# Kisliuk isotherm of precursor-mediated sticking

## Statement

A gas molecule that is trapped on a surface hops from site to site until it either chemisorbs on an empty site or desorbs. If the empty and filled sites are randomly arranged, the sticking probability $S$ at coverage $\theta$ is

$$\frac{S(\theta)}{S_0}=\frac{1}{1+K\,\dfrac{\theta}{1-\theta}},\qquad K=\frac{P_d'}{P_a+P_d},\qquad S_0=\frac{\alpha P_a}{P_a+P_d}.$$

Under a constant impingement flux $Z$ on a surface with $N_s$ sites per area, initially clean, the coverage obeys

$$(1-K)\,\theta-K\ln(1-\theta)=\frac{S_0Zt}{N_s}.$$

The value $K=1$ gives Langmuir's law $S=S_0(1-\theta)$. For $K\to0$ the sticking probability stays at $S_0$ for every fixed $\theta<1$.

## Premises and symbols

- $\theta$ is the fraction of sites that are filled, with $0\le\theta<1$. One chemisorbed molecule fills one site and does not desorb.
- $\alpha$ is the probability that an impinging molecule is trapped in the precursor state. It is the same over empty and filled sites.
- Over an empty site (intrinsic precursor) the molecule chemisorbs with probability $P_a$, desorbs with probability $P_d$, or hops on with probability $1-P_a-P_d$.
- Over a filled site (extrinsic precursor) it desorbs with probability $P_d'$ or hops on with probability $1-P_d'$.
- Each visited site, the first included, is empty with probability $1-\theta$, independently of the sites visited before.
- $\theta$ is constant during the journey of one molecule, and precursor molecules are not counted in $\theta$.
- $P_a>0$ and $P_d'>0$, hence $K>0$.

## Problem 1. One visit and the number of visits

Show that a trapped molecule hops on from a visited site with probability

$$q=1-(1-\theta)(P_a+P_d)-\theta P_d',$$

that it visits on average $\bar N=1/(1-q)$ sites, and that $K=\bar N(0)/\bar N(1)$, where $\bar N(1)$ is the limit $\theta\to1$.

**Solution.** The visited site is empty with probability $1-\theta$ and filled with probability $\theta$. Adding the two ways of hopping on gives

$$q=(1-\theta)(1-P_a-P_d)+\theta(1-P_d'),$$

which is the stated expression. Since $P_a>0$ and $\theta<1$, the difference $1-q$ is positive, so $0\le q<1$.

A journey has exactly $n$ visits if the molecule hops on $n-1$ times and then stops. The probability of this is $q^{n-1}(1-q)$, and the mean is

$$\bar N=\sum_{n=1}^{\infty}n\,q^{n-1}(1-q)=\frac{1}{1-q}=\frac{1}{(1-\theta)(P_a+P_d)+\theta P_d'}.$$

On the clean surface $\bar N(0)=1/(P_a+P_d)$. On the full layer $\bar N(1)=1/P_d'$. Their ratio is $P_d'/(P_a+P_d)=K$. A small $K$ therefore means that the journey over a full layer is long compared with the journey over a clean surface.

## Problem 2. Summing the hops

Derive $S(\theta)$ and $S_0$, and bring the result into a form that is linear in $K$.

**Solution.** The molecule chemisorbs at a given visit with probability $(1-\theta)P_a$, provided it has arrived there. It arrives at visit $n+1$ after $n$ hops, with probability $q^n$. Multiplying by the trapping probability and summing over all visits gives the geometric series

$$S=\alpha(1-\theta)P_a\sum_{n=0}^{\infty}q^n=\frac{\alpha(1-\theta)P_a}{1-q}.$$

With $1-q$ from Problem 1,

$$S=\frac{\alpha(1-\theta)P_a}{(1-\theta)(P_a+P_d)+\theta P_d'}.$$

At $\theta=0$ this is $S_0=\alpha P_a/(P_a+P_d)$. Dividing $S$ by $S_0$, and then numerator and denominator by $(1-\theta)(P_a+P_d)$, gives

$$\frac{S}{S_0}=\frac{1}{1+K\theta/(1-\theta)}=\frac{1-\theta}{1-(1-K)\theta}.$$

The trapping probability cancels in the ratio. Taking the reciprocal gives the linear form

$$\frac{S_0}{S}-1=K\,\frac{\theta}{1-\theta}.$$

A plot of the left side against $\theta/(1-\theta)$ is a straight line through the origin with slope $K$.

## Problem 3. Shape of the curve

Let $s=S/S_0$. Show that

1. the curve lies above the Langmuir line $1-\theta$ for $0<K<1$ and below it for $K>1$, at $0<\theta<1$;
2. the initial slope is $-K$;
3. $s$ has fallen by a fraction $\varepsilon$ at the coverage

$$\theta_\varepsilon=\frac{\varepsilon}{\varepsilon+K(1-\varepsilon)}.$$

**Solution.** Subtracting the Langmuir line gives

$$s-(1-\theta)=\frac{(1-K)\,\theta(1-\theta)}{1-(1-K)\theta}.$$

The denominator equals $(1-\theta)+K\theta$ and is positive. The difference therefore has the sign of $1-K$, which proves the first claim. At $K=1$ it vanishes, and Langmuir's law follows.

Differentiation gives

$$\frac{ds}{d\theta}=-\frac{K}{[1-(1-K)\theta]^2}.$$

The slope is $-K$ at $\theta=0$ and tends to $-1/K$ as $\theta\to1$. For small $K$ the curve thus starts flat and ends steeply.

For the third claim, solve $s[1-(1-K)\theta]=1-\theta$ for the coverage:

$$\theta=\frac{1-s}{1-(1-K)s}.$$

This is the same function with $s$ and $\theta$ exchanged, so the curve is its own mirror image in the line $s=\theta$. Setting $s=1-\varepsilon$ turns the denominator into $\varepsilon+K(1-\varepsilon)$ and gives $\theta_\varepsilon$. For fixed $\varepsilon>0$ and $K\to0$, $\theta_\varepsilon\to1$: the plateau extends over the whole range of coverage.

The relative sticking probability $S/S_0$ is plotted against the coverage $\theta$, with $K$ held fixed along each curve. Below $K=1$ the curves bulge above the straight Langmuir line, and the smaller $K$ is, the longer the plateau and the steeper the final drop. The curve for $K=4$ sags below the line.

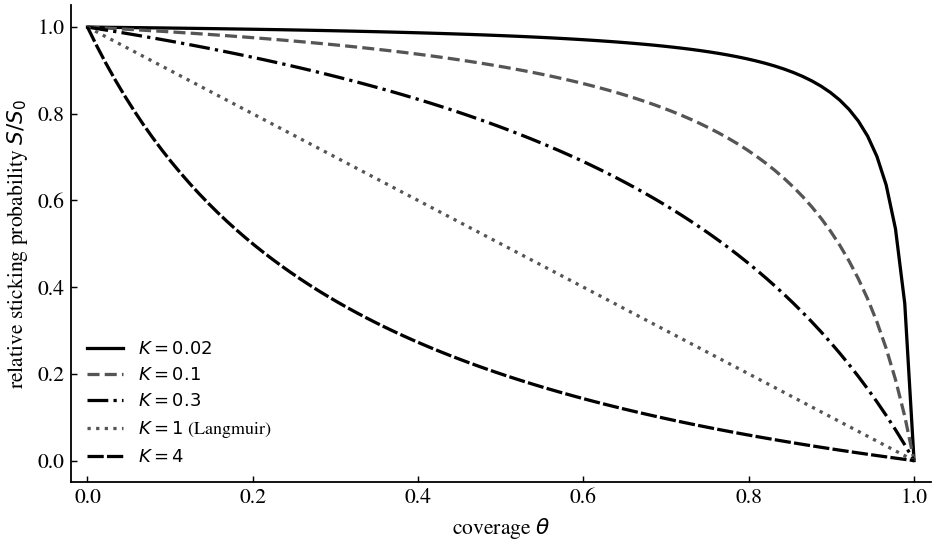

## Problem 4. Uptake at constant flux

Derive the uptake law from the clean surface, and compare its exposure with that of Langmuir adsorption at equal $S_0$.

**Solution.** Each area receives $Z$ molecules per area and time, of which the fraction $S$ chemisorbs. Hence

$$N_s\frac{d\theta}{dt}=Z\,S(\theta).$$

Define the reduced exposure $\tau=S_0Zt/N_s$. For constant $Z$ and $S_0$ the equation becomes $d\tau/d\theta=S_0/S$, and

$$\tau=\int_0^\theta\left(1+\frac{Kx}{1-x}\right)dx.$$

Writing $x/(1-x)=-1+1/(1-x)$ gives

$$\tau=\theta+K[-\theta-\ln(1-\theta)]=(1-K)\theta-K\ln(1-\theta).$$

At $K=1$ this reduces to $\tau_L=-\ln(1-\theta)$, which is $\theta=1-e^{-\tau_L}$. For $K\to0$ it reduces to $\theta=\tau$ for $\tau<1$, a coverage that grows linearly in time.

The difference in exposure at equal coverage is

$$\tau_L-\tau=(1-K)[-\ln(1-\theta)-\theta].$$

The bracket is positive for $0<\theta<1$, because its derivative $\theta/(1-\theta)$ is positive and it vanishes at $\theta=0$. With $K<1$ the precursor therefore shortens the exposure needed for a given coverage.

## Problem 5. Coverage as a function of time

Show that for $K\ne1$, with $b=(1-K)/K$ and the principal branch $W$ of the Lambert function,

$$\theta(\tau)=1-\frac{1}{b}\,W\!\left(b\,e^{\,b-\tau/K}\right).$$

**Solution.** Let $u=1-\theta$ be the empty fraction. The uptake law becomes

$$(1-K)(1-u)-K\ln u=\tau.$$

Division by $K$ and rearrangement give $\ln u+bu=b-\tau/K$. Exponentiating and multiplying by $b$,

$$bu\,e^{bu}=b\,e^{\,b-\tau/K}.$$

The function $W$ inverts $w\mapsto we^w$ on $w\ge-1$. Here $b=1/K-1>-1$ and $0<u\le1$, so $bu>-1$ and the principal branch applies. Hence $bu=W(b\,e^{b-\tau/K})$, and $\theta=1-u$ is the stated result. At $\tau=0$ it gives $W(be^b)=b$ and $\theta=0$, as required.

## Problem 6. From rates to $K$

Let the precursor chemisorb, desorb and hop at rates $k_a$, $k_d$, $k_m$ over an empty site, and desorb and hop at rates $k_d'$, $k_m$ over a filled site. The events are independent and have constant rates. Express $K$ and $S_0$ by these rates, and find when $K<1$.

**Solution.** Among competing events with constant rates, each comes first with a probability equal to its share of the total rate. Therefore

$$P_a=\frac{k_a}{k_a+k_d+k_m},\quad P_d=\frac{k_d}{k_a+k_d+k_m},\quad P_d'=\frac{k_d'}{k_d'+k_m}.$$

Insertion gives

$$K=\frac{k_d'\,(k_a+k_d+k_m)}{(k_a+k_d)(k_d'+k_m)},\qquad S_0=\frac{\alpha k_a}{k_a+k_d}.$$

The hop rate cancels in $S_0$. For $K$, subtraction from 1 gives

$$1-K=\frac{k_m\,(k_a+k_d-k_d')}{(k_a+k_d)(k_d'+k_m)}.$$

For $k_m>0$ the condition $K<1$ is thus equivalent to $k_d'<k_a+k_d$: the precursor must leave a filled site by desorption more slowly than it leaves an empty site by chemisorption and desorption together. In the limit of fast hopping, $k_m\to\infty$, $K$ tends to $k_d'/(k_a+k_d)$. Without hopping, $k_m=0$, it equals 1 and Langmuir's law returns.

## Problem 7. CO on a Ni(100) contact film

A nickel contact film with a (100) surface is exposed to CO at a pressure of 10⁻⁶ Pa and a gas temperature of 300 K. The film is held at 200 K in one run and at 300 K in another. Find $K$, $S_0$ and the time to reach $\theta=$ 0.9 in each run. For the warmer run, find also the coverage after 300 s.

The surface is described by a model with these assumed parameters:

- site density $N_s=$ 10¹⁵ cm⁻², with $\theta=1$ when all these sites are filled;
- trapping probability $\alpha=$ 0.9 at both film temperatures;
- rates $k_i=\nu\exp(-E_i/k_BT_s)$ at film temperature $T_s$, with one common prefactor $\nu$;
- barriers over an empty site of 0.10 eV for chemisorption and 0.20 eV for desorption;
- a barrier over a filled site of 0.14 eV for desorption;
- a hopping barrier of 0.08 eV over both kinds of site.

**Solution.** The precursor gives $K<1$ in both runs, and the colder film fills sooner:

| Quantity | Film at 200 K | Film at 300 K |
|---|---|---|
| $P_a$ | 0.238 | 0.314 |
| $P_d$ | 7.20 × 10⁻⁴ | 0.00655 |
| $P_d'$ | 0.0298 | 0.0894 |
| $K$ | 0.125 | 0.279 |
| $S_0$ | 0.897 | 0.882 |
| $\theta$ where $S$ has fallen by one tenth | 0.471 | 0.285 |
| Time to $\theta=$ 0.9, in s | 417 | 510 |

*Probabilities.* The prefactor $\nu$ cancels in every share of Problem 6, so the barriers and the film temperature fix $P_a$, $P_d$ and $P_d'$. Their combination gives $K$ and $S_0$. On warming, $P_d'$ grows by a factor of 3.00 and $P_a+P_d$ by a factor of 1.34. The first factor is the larger one, so $K$ rises. The last visited site of a journey over a full layer is reached after fewer hops: the mean number of visits $1/P_d'$ falls from 33.5 to 11.2.

*Flux.* For an ideal gas of number density $n=p/k_BT_g$ with Maxwellian velocities, the flux onto a wall is the mean of the positive normal velocity component times $n$:

$$Z=n\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT_g}}\;e^{-mv^2/2k_BT_g}\,dv=\frac{p}{\sqrt{2\pi mk_BT_g}}.$$

With the CO mass $m=$ 28.01 amu this is $Z=$ 2.87 × 10¹² cm⁻² s⁻¹. The time in which as many molecules arrive as there are sites is $N_s/Z=$ 348 s.

*Filling time.* The uptake law gives

$$t=\frac{N_s}{S_0Z}\left[(1-K)\theta-K\ln(1-\theta)\right],$$

and hence the last row of the table. Langmuir adsorption with the $S_0$ of the warmer film would take 909 s.

*Coverage after a set time.* For the warmer film, $t=$ 300 s corresponds to $\tau=$ 0.760. The Lambert form with $b=$ 2.58 yields $\theta=$ 0.649. Langmuir adsorption with the same $S_0$ gives $1-e^{-\tau}=$ 0.532, which is lower.

*Sticking at half coverage.* At $\theta=1/2$ the isotherm reduces to $S=S_0/(1+K)$. For the warmer film this is 0.689, compared with $S_0/2=$ 0.441 for Langmuir adsorption. In this model the molecules that land on filled sites and hop on to empty ones supply the difference.